\section*{Equi-inclination Weissenberg settings for upper layers}

\textbf{Problem.} A model orthorhombic silicide crystal has the assumed cell edges $a=5.2$~\AA{} and $b=3.3$~\AA. It rotates about $b$ in a beam of wavelength $\lambda=1.5$~\AA. The film cylinder (diameter $D=57.3$~mm) and the layer-line screen (radius $r_s=25$~mm) are coaxial with $b$. The film travels along the axis while the crystal turns, with coupling $\kappa=2^\circ$ per mm. For layers $n=1,2$ find

(a) the equi-inclination angle $\mu$ and the screen shift $s$;

(b) the film positions of $2n0$ and $4n0$, and the slope of the line that joins them.

\textbf{Conventions.} Unit vectors $\mathbf s_0$ (incident) and $\mathbf s$ (diffracted) obey $\mathbf s-\mathbf s_0=\lambda\mathbf g$, with $\mathbf g$ free of $2\pi$. The $z$ axis lies along $b$, and $x$ along the projection of $\mathbf s_0$ on the layer plane, so $\mathbf s_0=(\cos\mu,0,-\sin\mu)$. The point $\lambda\mathbf g$ has height $\zeta$ and distance $\xi$ from the axis. $\Upsilon$ is the azimuth of $\mathbf s$, with $0<\Upsilon<180^\circ$. The crystal angle $\omega$ has the same sense and is zero when $\mathbf a^*$ points along $x$.

\textbf{Solution.}

\emph{Inclination.} With $t=b$, layer $n$ lies at $\zeta=n\lambda/t$, and $s_z=\zeta-\sin\mu$. The Ewald sphere cuts the layer in a circle of radius $\sqrt{1-(\zeta-\sin\mu)^2}$, whose centre is $\cos\mu$ from the axis. The circle passes through the axis if the two lengths are equal. For $0<\zeta<2$ this gives
\begin{equation}
\sin\mu=\frac{\zeta}{2}=\frac{n\lambda}{2t}.
\end{equation}

\emph{Screen.} Now $s_z=\sin\mu$, and the in-plane length of $\mathbf s$ is $\cos\mu$. The diffracted cone meets the screen at height
\begin{equation}
s=r_s\tan\mu ,
\end{equation}
which is the shift of the slit from its zero-layer position, towards $+z$.

\emph{Spots.} The in-plane part of $\lambda\mathbf g$ is
\begin{equation}
\cos\mu\,(\cos\Upsilon-1,\ \sin\Upsilon)
=2\cos\mu\sin\tfrac{\Upsilon}{2}\,\bigl(-\sin\tfrac{\Upsilon}{2},\ \cos\tfrac{\Upsilon}{2}\bigr).
\end{equation}
Its length and azimuth are
\begin{equation}
\xi=2\cos\mu\sin\tfrac{\Upsilon}{2},\qquad 90^\circ+\tfrac{\Upsilon}{2}.
\end{equation}
In an orthorhombic lattice $\mathbf b^*\parallel\mathbf b$, so the row $hn0$ passes through the axis. For $h>0$ its azimuth is $\omega$, hence
\begin{equation}
\Upsilon=2\omega-180^\circ .
\end{equation}

\emph{Film.} Let $p$ run around the film from $\Upsilon=0$. Let $q$ run along it, from the line in which the diffracted cone of the layer meets the film at $\omega=0$, in the sense in which $\omega$ grows. With angles in radians,
\begin{equation}
p=\frac{D}{2}\Upsilon,\qquad q=\frac{\omega}{\kappa},\qquad
\frac{dp}{dq}=\frac{D}{2}\cdot 2\cdot\kappa=\kappa D .
\end{equation}

\textbf{Numbers.} (a) For $n=1$,
\begin{equation}
\zeta=\frac{1.5\ \text{\AA}}{3.3\ \text{\AA}}=0.455,\qquad
\mu=13.1^\circ,\qquad
s=(25\ \text{mm})\tan\mu=5.83\ \text{mm}.
\end{equation}
For $n=2$: $\zeta=0.909$, $\mu=27.0^\circ$, $s=12.8$~mm.

(b) Here $\xi=h\lambda/a$, which is $0.577$ for $h=2$ and $1.15$ for $h=4$. Then $\Upsilon=2\arcsin[\xi/(2\cos\mu)]$ gives

\begin{tabular}{cccc}
spot & $\Upsilon$ (deg) & $p$ (mm) & $q$ (mm)\\ \hline
$210$ & 34.46 & 17.23 & 53.62\\
$410$ & 72.66 & 36.33 & 63.16\\
$220$ & 37.79 & 18.90 & 54.45\\
$420$ & 80.74 & 40.37 & 65.18
\end{tabular}

The slope is
\begin{equation}
\kappa D=\frac{\pi}{180^\circ}\,(2^\circ\,\text{mm}^{-1})(57.3\ \text{mm})=2.000.
\end{equation}
It contains neither $n$ nor $\mu$: in both layers the row $hn0$ gives a straight line of the same slope.

The film step, $p=D\Upsilon/2$ and $q=\omega/\kappa$ with $\Upsilon=2\omega-180^\circ$, is plotted for the row $hn0$ at $D=57.3$~mm and $\kappa=2^\circ$ per mm, together with the four spots of the table. With $q$ counted in each layer from its own line $\omega=0$, the spots of both layers fall on one straight line. For the same $h$, the spot of layer $n=2$ lies farther along it than that of $n=1$.

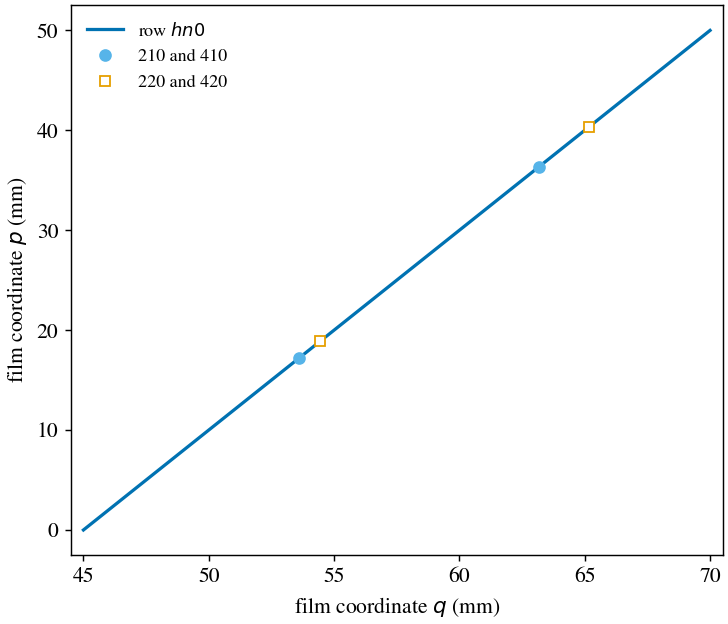

